A charge-trap memory cell is programmed by 10 µs gate pulses, each 0.5 V higher than the last. In this one-dimensional model, electrons enter by Fowler-Nordheim tunnelling and every one is captured. The stored charge raises the threshold by $v$ and takes the same $v$ from the gate voltage $U$, which leaves an overdrive $U-v$ to drive injection. A pulse that starts on the black boundary in (a) stores exactly 0.5 V, so the next one starts there too.

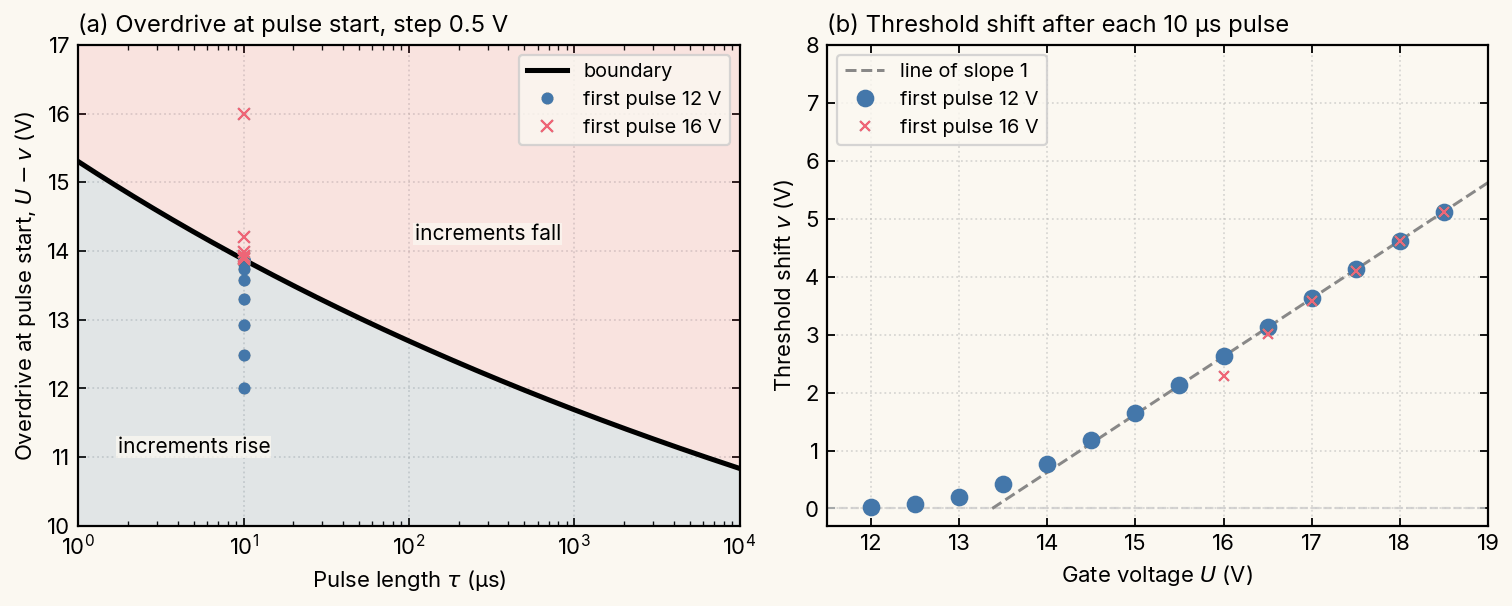

**Prediction: let only one injected electron in ten be captured, at every pulse, while the rest escape to the gate.**

At a given overdrive the threshold now climbs ten times more slowly. A 10 µs pulse therefore stores what a 1 µs pulse stores in the drawn cell, and the whole boundary in (a) moves one decade to the right. Its new height at 10 µs is already on the plot, at the left edge.

Read how far that edge lies above the present boundary at 10 µs. The dashed line in (b) should move to the right by this voltage and keep its slope of 1. The blue points should have a longer flat foot before they join it. The red run still starts above the boundary, so its increments should still fall towards 0.5 V, but from a much smaller first jump.

The same reading gives a threshold that isn't plotted. Subtract it from the last blue point in (b): at $U=18.5$ V the cell should reach about 3.7 V. Ninety percent of the electrons are lost, yet most of the shift survives, and each late pulse still adds 0.5 V.

The cell pays in tunnel field, which is proportional to overdrive. The ratio of your two boundary readings puts the increase at about 10%. That is enough to make up for the tenfold loss, but the drawn runs already exceed 1 V/nm, where silicon dioxide can break down.